\section*{Edge roughness when the threshold is not half the dose}

\textbf{Problem.} Electrons are aimed independently, with Poisson statistics and mean number $n_0$ per area, at the half-plane $x<0$. Each lands with an independent Gaussian displacement of standard deviation $b$ per axis. It then adds to the smoothed dose $S(x,y)$ a Gaussian $g_r$ of unit integral and standard deviation $r$ per axis. The developed edge is the contour $S=t\,n_0$ with $0<t<1$, and its displacement $\delta(y)$ from the mean-dose contour is positive towards $+x$. Work to first order in the dose fluctuation.

(a) Find the rms displacement and its correlation along the edge for $t=1/2$, and show where this value of $t$ enters.

(b) Derive the first correction for $t=1/2+\varepsilon$.

(c) Evaluate it for a model hydrogen silsesquioxane layer with $r=$ 2 nm and the assumed values $b=$ 3 nm, $n_0=$ 60 electrons per nm$^2$ and $t=$ 0.6.

\subsection*{Solution (a): where the assumption enters}

Independent displacements leave a Poisson process Poissonian, so the landing density is $n(x)=\tfrac12 n_0\,\mathrm{erfc}\!\left(x/(\sqrt2\,b)\right)$. Smoothing adds the variances of the two Gaussians. With $s^2=b^2+r^2$, the mean dose and its slope are
\begin{equation}
m(x)=\frac{n_0}{2}\,\mathrm{erfc}\!\left(\frac{x}{\sqrt2\,s}\right),\qquad
m'(x)=-\frac{n_0}{\sqrt{2\pi}\,s}\,e^{-x^2/(2s^2)} .
\end{equation}

By Campbell's theorem the variance of $S$ is the integral of $n\,g_r^2$. The squared kernel is $1/(4\pi r^2)$ times a normalised Gaussian of standard deviation $r/\sqrt2$ per axis. With $q^2=b^2+r^2/2$ this gives
\begin{equation}
V(x)=\frac{n_0}{8\pi r^2}\,\mathrm{erfc}\!\left(\frac{x}{\sqrt2\,q}\right).
\end{equation}

The mean contour lies at $x_t$, where $m(x_t)=t\,n_0$. Writing $S=m+\eta$ and expanding about $x_t$ gives $m'(x_t)\,\delta+\eta(x_t,y)=0$, hence $\delta=\eta/|m'(x_t)|$. The rms displacement for any $t$ is therefore
\begin{equation}
\sigma_t=\frac{\sqrt{V(x_t)}}{|m'(x_t)|}
=\frac{s}{2r\sqrt{n_0}}\;
\sqrt{\mathrm{erfc}\!\left(\frac{x_t}{\sqrt2\,q}\right)}\;
e^{x_t^2/(2s^2)} .
\end{equation}

The half-dose assumption enters here: $t=1/2$ puts the contour at $x_t=0$, and both trailing factors become 1. The result is
\begin{equation}
\sigma_{1/2}=\frac{\sqrt{b^2+r^2}}{2r\sqrt{n_0}} .
\end{equation}

For two points a distance $y$ apart along the edge, $g_r^2$ is replaced by the product of two shifted kernels. Since $n$ does not depend on $y$, the integral along the edge factors out and gives the correlation
\begin{equation}
\rho(y)=e^{-y^2/(4r^2)} .
\end{equation}
This step does not use $t$, so the correlation is the same for every threshold.

\subsection*{Solution (b): the first correction}

Expanding $m(x_t)=(1/2+\varepsilon)\,n_0$ about $x=0$ gives
\begin{equation}
x_t=-\sqrt{2\pi}\,s\,\varepsilon+O(\varepsilon^3).
\end{equation}
A higher threshold moves the contour into the exposed region, where more electrons contribute noise:
\begin{equation}
\mathrm{erfc}\!\left(\frac{x_t}{\sqrt2\,q}\right)=1+\frac{2s}{q}\,\varepsilon+O(\varepsilon^3).
\end{equation}
The slope factor is even in $x_t$ and starts at second order, $e^{x_t^2/(2s^2)}=1+\pi\varepsilon^2+\dots$. Taking the square root of the noise factor and multiplying,
\begin{equation}
\frac{\sigma_t}{\sigma_{1/2}}=1+\frac{s}{q}\,\varepsilon
+\left(\pi-\frac{s^2}{2q^2}\right)\varepsilon^2+O(\varepsilon^3),
\qquad
\frac{s}{q}=\sqrt{\frac{b^2+r^2}{b^2+r^2/2}} .
\end{equation}

The first correction is thus the relative change $\varepsilon s/q$. It raises the roughness for $t>1/2$ and lowers it for $t<1/2$. For $b,r>0$ the ratio $s/q$ lies between 1 and $\sqrt2$, so the blur widths can alter the coefficient only within these bounds. The same bounds make the second-order coefficient positive.

\subsection*{Solution (c): size in the model layer}

The widths are $s=$ 3.61 nm and $q=$ 3.32 nm, and the half-dose roughness is $\sigma_{1/2}=$ 0.116 nm. With $\varepsilon=$ 0.10, the successive results are:

\begin{center}
\begin{tabular}{lcc}
Expression & Change from $\sigma_{1/2}$ (\%) & rms displacement (nm)\\
\hline
First order in $\varepsilon$ & 10.9 & 0.129\\
Second order in $\varepsilon$ & 13.4 & 0.132\\
Full $\sigma_t$ & 13.9 & 0.133\\
\end{tabular}
\end{center}

The first correction is 10.9 \% of the half-dose roughness. The full expression gives a larger rise, and the second-order term supplies most of the difference. The mean contour itself moves by 0.913 nm into the exposed region. These values belong to the model with its assumed blur, dose and threshold.

The full roughness has a minimum below half dose and rises again at still lower thresholds. The curves show $\sigma_t/\sigma_{1/2}$ against $t$ for $b=$ 3 nm and $r=$ 2 nm, with the full expression beside its first- and second-order expansions and the model threshold $t=$ 0.6 marked. The first-order line is tangent to the full curve at $t=1/2$ but misses the minimum, which appears once the second-order term is included.

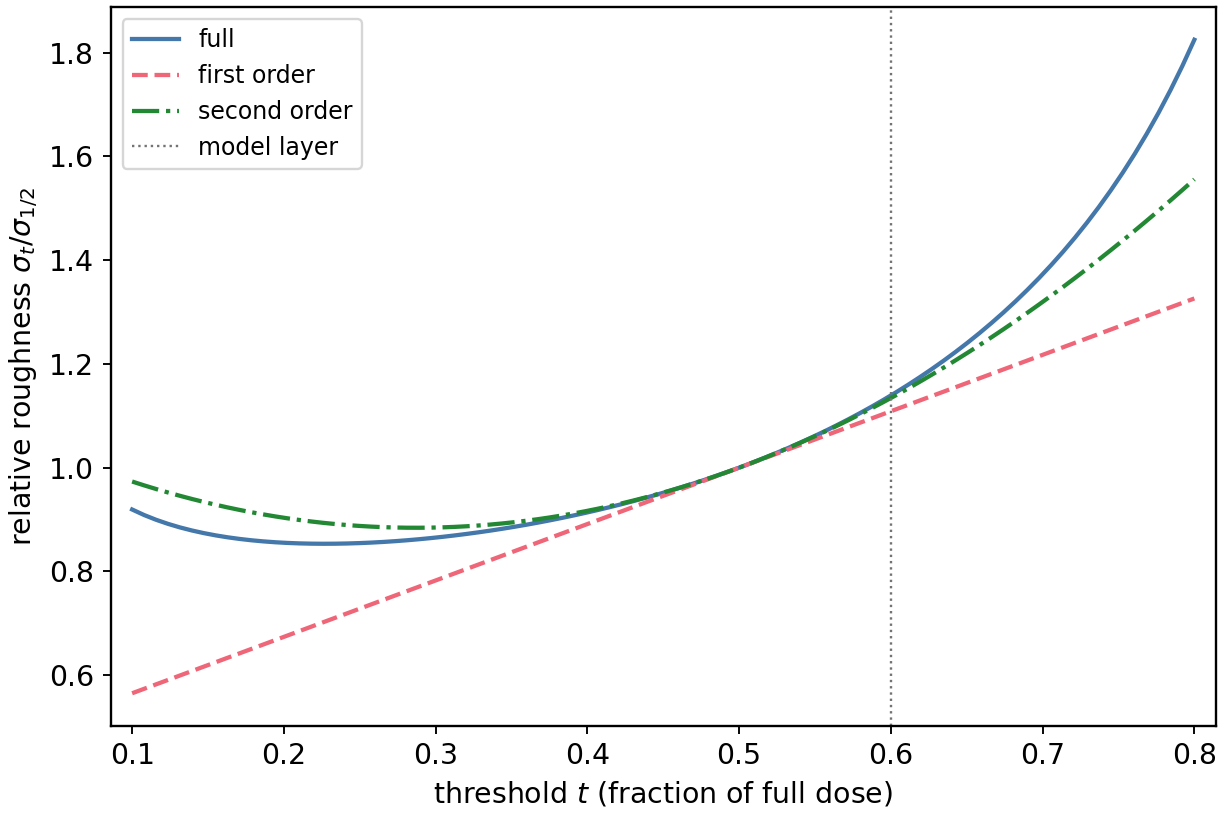

